# How many masks do divided lines and divided square hole arrays need?

**Question.** I want to divide two dense patterns among several KrF exposures at numerical aperture 0.80, with an assumed wavelength of 248 nm. One pattern consists of parallel lines at a pitch of 120 nm. The other is a square array of holes at the same pitch. How does the smallest number of masks depend on the pitch in each case? Which numbers are possible if every mask of the hole pattern is to carry a square array too? And what are the numbers for my two patterns?

---

**Answer.** Let $p$ be the target pitch, $\lambda$ the vacuum wavelength, $\mathrm{NA}$ the numerical aperture and $N$ the number of exposures, each with its own mask. Define

$$q_1=\frac{\lambda}{2\,\mathrm{NA}\,p},\qquad q_2=\frac{\lambda^2}{2\,\mathrm{NA}^2p^2}=2q_1^2 .$$

Under the premises below,

- lines need $N\ge q_1$, and the smallest number is $q_1$ rounded up to an integer;
- holes imaged by four beams need $N\ge q_2$;
- if the hole masks are square arrays of one common pitch, $N$ must also be a sum of two integer squares, $N=a^2+b^2$ (zero is allowed for $a$ or $b$). The smallest number is the first such integer that is not below $q_2$.

The line bound grows as $1/p$ and the hole bound as $1/p^2$.

## Premises and conventions

1. **Target.** The lines lie at $x=jp$ and the holes at $(ip,jp)$, for all integers $i,j$. Lengths refer to the wafer. Lines and holes are openings in the resist.
2. **Division.** Every feature is printed by one mask. Each line mask has a uniform pitch. The holes of each hole mask form a translated two-dimensional sublattice of the target. All apertures on a mask are identical, in phase as well as in shape.
3. **Separate transfer.** The pattern of each exposure is fixed before the next exposure, so the intensities of different exposures do not add. The resist opens where the intensity exceeds a threshold that can be set freely.
4. **Optics.** The image is scalar, in focus and free of aberration. A beam is labelled by its transverse direction vector $\mathbf s$, whose length is the refractive index times the sine of the angle to the axis. The pupil passes all beams with $|\mathbf s|\le\mathrm{NA}$ equally and blocks the others. Source points may lie anywhere in this same disc, and they are mutually incoherent.
5. **Four beams for holes.** Each source point that contributes to a hole image sends exactly four diffraction orders through the pupil, and these four do not lie on one line.
6. **Division is needed.** $q_1>1$ for the lines and $q_2>1$ for the holes.

## Lines: the lower bound

A mask whose lines lie on target positions with uniform pitch has the pitch $P=mp$ with a positive integer $m$. A source point at $s_0$ produces orders at

$$s_k=s_0+k\,\frac{\lambda}{P},\qquad k \text{ integer}.$$

A single transmitted order gives a uniform intensity. Because source points are incoherent, their intensities add, and a sum of uniform intensities is uniform. A line image therefore requires a source point from which at least two orders pass.

Two different orders are at least $\lambda/P$ apart, while two points of the pupil are at most $2\,\mathrm{NA}$ apart. Hence

$$\frac{\lambda}{P}\le 2\,\mathrm{NA}
\quad\Longrightarrow\quad
P\ge\frac{\lambda}{2\,\mathrm{NA}}
\quad\Longrightarrow\quad
m\ge q_1 .$$

Now count lines. Mask number $r$, with pitch $m_rp$, supplies $1/(m_rp)$ lines per unit length. Together the masks supply the target density $1/p$, so

$$\sum_{r=1}^{N}\frac1{m_r}=1 .$$

Each term is at most $1/q_1$. Therefore $1\le N/q_1$, which is $N\ge q_1$. This argument also covers masks of unequal pitch.

## Lines: the bound rounded up is sufficient

Let $N$ be $q_1$ rounded up. Give mask $r$ the lines whose index $j$ leaves remainder $r$ on division by $N$. Every mask then has the pitch $P=Np\ge\lambda/(2\,\mathrm{NA})$.

Place the source point at $s_0=-\lambda/(2P)$. Orders 0 and 1 then lie at $\mp\lambda/(2P)$, inside the pupil. The next orders lie at $\mp3\lambda/(2P)$. Since $q_1>1$, we have $N<q_1+1<2q_1$, so $P<\lambda/\mathrm{NA}$ and $3\lambda/(2P)>\mathrm{NA}$. Exactly two beams pass.

For open stripes of width $w<P$ in an opaque mask, the amplitudes of these two orders are

$$c_0=\frac wP,\qquad
c_1=\frac1P\int_{-w/2}^{w/2}e^{-2\pi iX/P}\,dX=\frac{\sin(\pi w/P)}{\pi},$$

where $X$ is measured from the centre of a stripe. Both are positive. The intensity, relative to the incident one, is

$$f(X)=\left|c_0e^{-i\pi X/P}+c_1e^{i\pi X/P}\right|^2
=c_0^2+c_1^2+2c_0c_1\cos\frac{2\pi X}{P}.$$

It has one maximum per period, at the stripe centre. As the threshold approaches the maximum from below, the printed opening shrinks towards the centre line, so it can be made narrower than $p$. The $N$ exposures then print separate lines at the target pitch.

## Holes: the lower bound

Let the holes of one mask form a translate of a sublattice $\Lambda$ whose cell has the area $mp^2$. The vectors of $\Lambda$ are integer combinations of the target vectors, so $m$, the absolute value of an integer determinant, is a positive integer.

The diffraction orders lie at

$$\mathbf s=\mathbf s_0+\lambda\mathbf G,$$

where $\mathbf G$ runs over the reciprocal lattice $\Lambda^*$, defined by $\mathbf G\cdot\mathbf R$ being an integer for every $\mathbf R$ in $\Lambda$. If the columns of a matrix $B$ are a basis of $\Lambda$, the columns of $(B^{-1})^{\mathsf T}$ are a basis of $\Lambda^*$. The reciprocal cell therefore has the area

$$A^*=\frac1{|\det B|}=\frac1{mp^2}.$$

By premise 5, four points of $\Lambda^*$, not all on one line, fit into a disc of radius $\rho=\mathrm{NA}/\lambda$. The area $H$ of their convex hull can be bounded from both sides.

**From below: $H\ge A^*$.** A triangle with corners in $\Lambda^*$ has the area $\tfrac12|\det(\mathbf u,\mathbf v)|$, with $\mathbf u,\mathbf v$ in $\Lambda^*$. This is an integer multiple of $A^*/2$, so a triangle of nonzero area has at least the area $A^*/2$. The hull of the four points contains at least two such triangles without overlap:

- if the hull is a quadrilateral, a diagonal cuts it into two;
- if the hull is a triangle, the fourth point lies inside it or on a side, and joining that point to the corners gives three or two triangles of nonzero area.

**From above: $H\le2\rho^2$.** No two points of the disc are farther apart than $2\rho$.

- A convex quadrilateral with diagonals $d_1,d_2$ at an angle $\varphi$ has the area $\tfrac12d_1d_2\sin\varphi\le\tfrac12(2\rho)^2=2\rho^2$.
- A triangle has half the product of base and height as its area. The base is at most $2\rho$, and so is the height, since it does not exceed the distance from the apex to an end of the base. The area is again at most $2\rho^2$.

Together,

$$\frac1{mp^2}=A^*\le H\le\frac{2\,\mathrm{NA}^2}{\lambda^2}
\quad\Longrightarrow\quad
m\ge\frac{\lambda^2}{2\,\mathrm{NA}^2p^2}=q_2 .$$

Mask number $r$ supplies $1/(m_rp^2)$ holes per unit area, and the target has $1/p^2$. Hence $\sum_r1/m_r=1$ once more. Each term is at most $1/q_2$, which gives

$$N\ge q_2 .$$

This bound holds for sublattices of any shape under the four-beam premise.

## Square masks: which numbers are possible

Suppose now that the holes of a mask form a square array. One edge vector of its cell joins two target holes, so it is $p(a,b)$ with integers $a,b$. The other edge is the same vector turned by a right angle, $p(-b,a)$. The cell area is

$$mp^2=p^2\det\begin{pmatrix}a&-b\\ b&a\end{pmatrix}=p^2(a^2+b^2).$$

Thus $m=a^2+b^2$, and the mask pitch is $P=p\sqrt m$.

**Equal pitches.** If all masks have the same pitch, $\sum_r1/m_r=1$ becomes $N/m=1$. Then $N=m=a^2+b^2$, so $N$ is a sum of two squares.

**Unequal pitches.** The equality $N=m$ used the common pitch. Without it, the target can be divided into three square arrays: the holes with $i+j$ even ($m=2$), those with $i$ even and $j$ odd ($m=4$), and those with $i$ odd and $j$ even ($m=4$). Here $N=3$, which is not a sum of two squares.

The *smallest* number is nevertheless the same with and without a common pitch. Let $M$ be the first sum of two squares that is not below $q_2$. Every square mask has an $m_r$ that is a sum of two squares and is at least $q_2$, so $m_r\ge M$. From $\sum_r1/m_r=1$ it follows that $1\le N/M$, that is, $N\ge M$.

## Square masks: $M$ exposures are sufficient

Write $M=a^2+b^2$ and let $\Lambda$ be the square lattice with edges $p(a,b)$ and $p(-b,a)$. The translates of $\Lambda$ by target vectors are either identical or disjoint, and together they cover the target. Each has the density $1/(Mp^2)$, so there are $M$ different ones. Assign one to each mask.

The common pitch $P=p\sqrt M$ satisfies

$$P\ge p\sqrt{q_2}=\frac{\lambda}{\sqrt2\,\mathrm{NA}} .$$

Use coordinates $X,Y$ along the edges of the mask lattice, and place the source point at $\mathbf s_0=-\frac{\lambda}{2P}(1,1)$. The orders $(0,0),(1,0),(0,1),(1,1)$ then lie at the corners $\frac{\lambda}{2P}(\pm1,\pm1)$ of a square. Their distance from the axis is $\lambda/(\sqrt2P)\le\mathrm{NA}$, so all four pass.

The next nearest orders, such as $\frac{\lambda}{2P}(3,1)$, lie at the distance $\sqrt{10}\,\lambda/(2P)$. To show that they are blocked, note that every power of two is a sum of two squares: $2^{2k}=(2^k)^2+0^2$ and $2^{2k+1}=(2^k)^2+(2^k)^2$. Since $q_2>1$, some power of two is at least $q_2$ and less than $2q_2$, so $M<2q_2$. Then

$$\frac{10\lambda^2}{4P^2}=\frac{5\lambda^2}{2Mp^2}=\frac{5q_2}{M}\,\mathrm{NA}^2>\mathrm{NA}^2 ,$$

and exactly four beams pass, as premise 5 demands.

Let the mask holes be square apertures of side $w<P$ with sides along $X$ and $Y$. Their transmission is a product of two stripe functions, so the four amplitudes are products of the $c_0$ and $c_1$ found above. The image is

$$I(X,Y)=f(X)\,f(Y).$$

Its maximum in each cell, $(c_0+c_1)^4$, lies at the hole centre. On the cell border, $X=\pm P/2$ or $Y=\pm P/2$, the intensity is at most $(c_0+c_1)^2(c_0-c_1)^2$, which is smaller. A threshold between these two values prints one separate opening per mask hole. Raising it towards the maximum shrinks the opening towards its centre, so that it becomes narrower than $p$. The $M$ exposures then print the complete array, and $M$ is the smallest number for square masks.

## Your two patterns

Take $p=$ 120 nm, $\mathrm{NA}=$ 0.80 and the assumed $\lambda=$ 248 nm.

**Lines.** The smallest pitch of one exposure is $\lambda/(2\,\mathrm{NA})=$ 155 nm, and $q_1=$ 1.29. Rounded up, this gives **2 masks**, each with a pitch of 240 nm. The two beams lie at $\pm$0.517, inside the pupil radius of 0.80.

**Holes.** The smallest pitch of a square array in one four-beam exposure is $\lambda/(\sqrt2\,\mathrm{NA})=$ 219 nm, and $q_2=$ 3.34. The bound thus excludes three masks. The next integer, $4=2^2+0^2$, is a sum of two squares, so the answer is **4 masks**. Their pitch is $p\sqrt4=$ 240 nm, and the four holes of each two-by-two block of the target go to four different masks. The four beams lie at a distance of 0.731 from the axis, inside the pupil, and the next orders at 1.63, outside it.

At the same target pitch, the lines therefore need 2 exposures and the square hole array needs 4.

Solving the bounds $N\ge q_1$ and $N\ge q_2$ for the pitch gives the smallest target pitch that $N$ masks can print, $\lambda/(2\,\mathrm{NA}\,N)$ for lines and $\lambda/(\mathrm{NA}\sqrt{2N})$ for holes, plotted here for $\mathrm{NA}=$ 0.80 and $\lambda=$ 248 nm. The markers show the numbers that are possible with masks of a common pitch: every integer for lines, but only sums of two squares for square hole masks, so that 3, 6 and 7 are missing there. In each series, the first marker on or below the horizontal line at 120 nm gives the smallest number of masks, 2 for the lines and 4 for the holes.

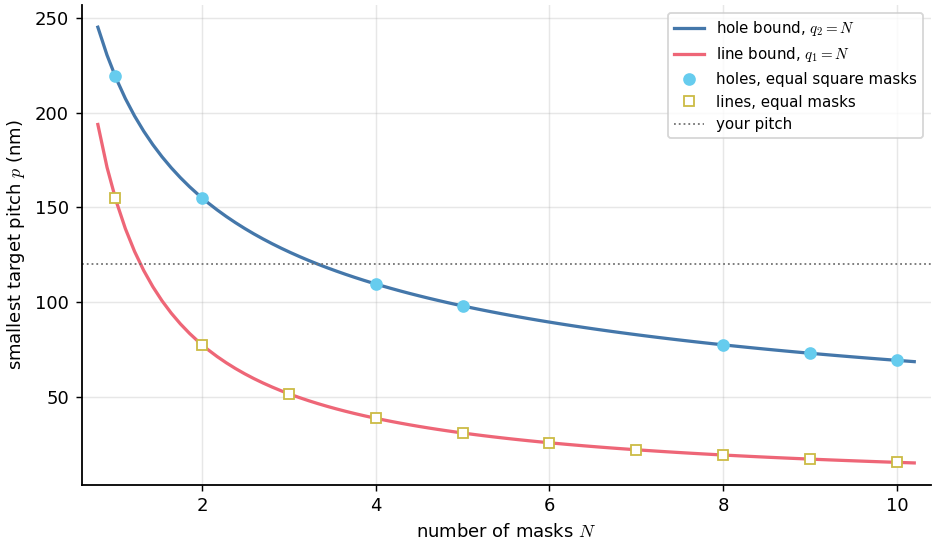

